A silicon atom moving to the right meets a valence electron head-on. The electrons are treated as a free gas, filled up to the speed $v_F$. The much heavier atom, of speed $v$, sends the electron back with speed $v_F+2v$. In (a) this excess is hardly wider than the drawn lines, so take the readings in (b), at the height of the double arrow.

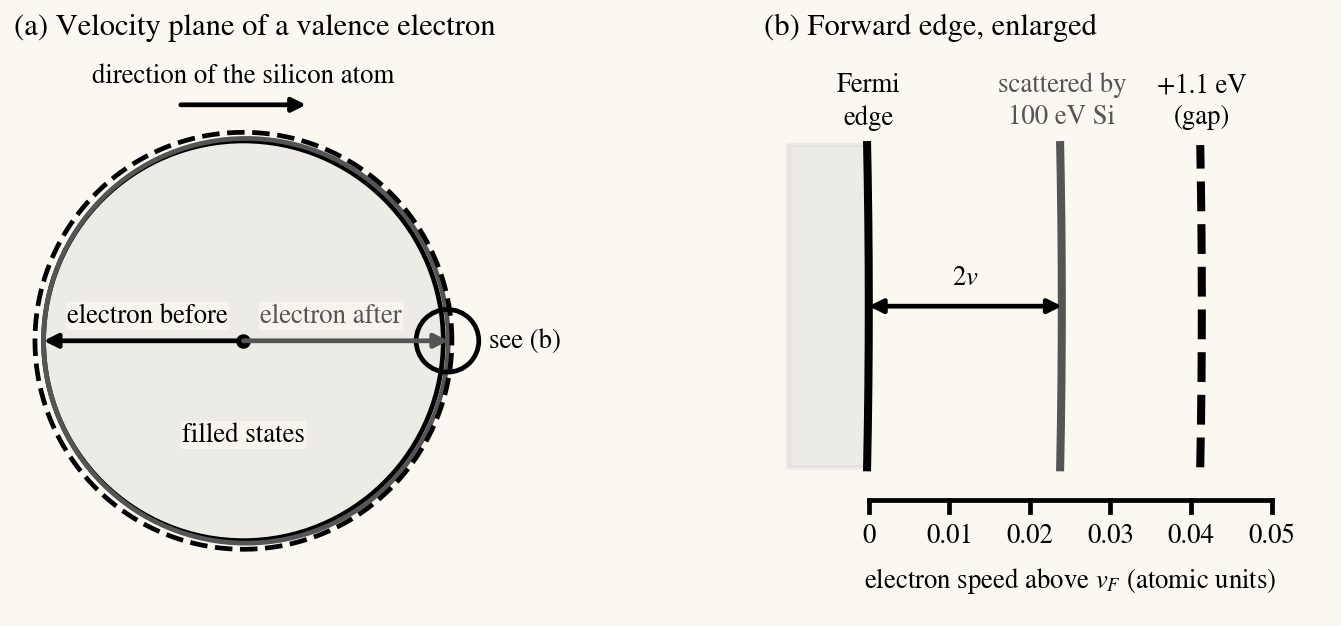

| Line in (b) | Speed above $v_F$ (atomic units) |
|---|---|
| solid black | 0 |
| grey | 0.024 ± 0.0005 |
| dashed | 0.041 ± 0.0005 |

The grey line stands almost 60 % of the way to the dashed one. Because both excesses are small beside $v_F$, the electron has also gained almost 60 % of the gap energy.

The atom's energy follows a different rule. To bring the grey line onto the dashed one, $v$ must grow by the ratio of the two readings, and the atom's kinetic energy by its square:

$$\left(\frac{0.041}{0.024}\right)^2 \approx 2.9$$

Multiply the energy written above the grey line by this factor. That is the recoil energy at which one such collision could lift an electron across the gap. The reading errors allow factors from 2.7 to 3.1. It is no sharp threshold for real silicon, where the crystal can supply momentum too.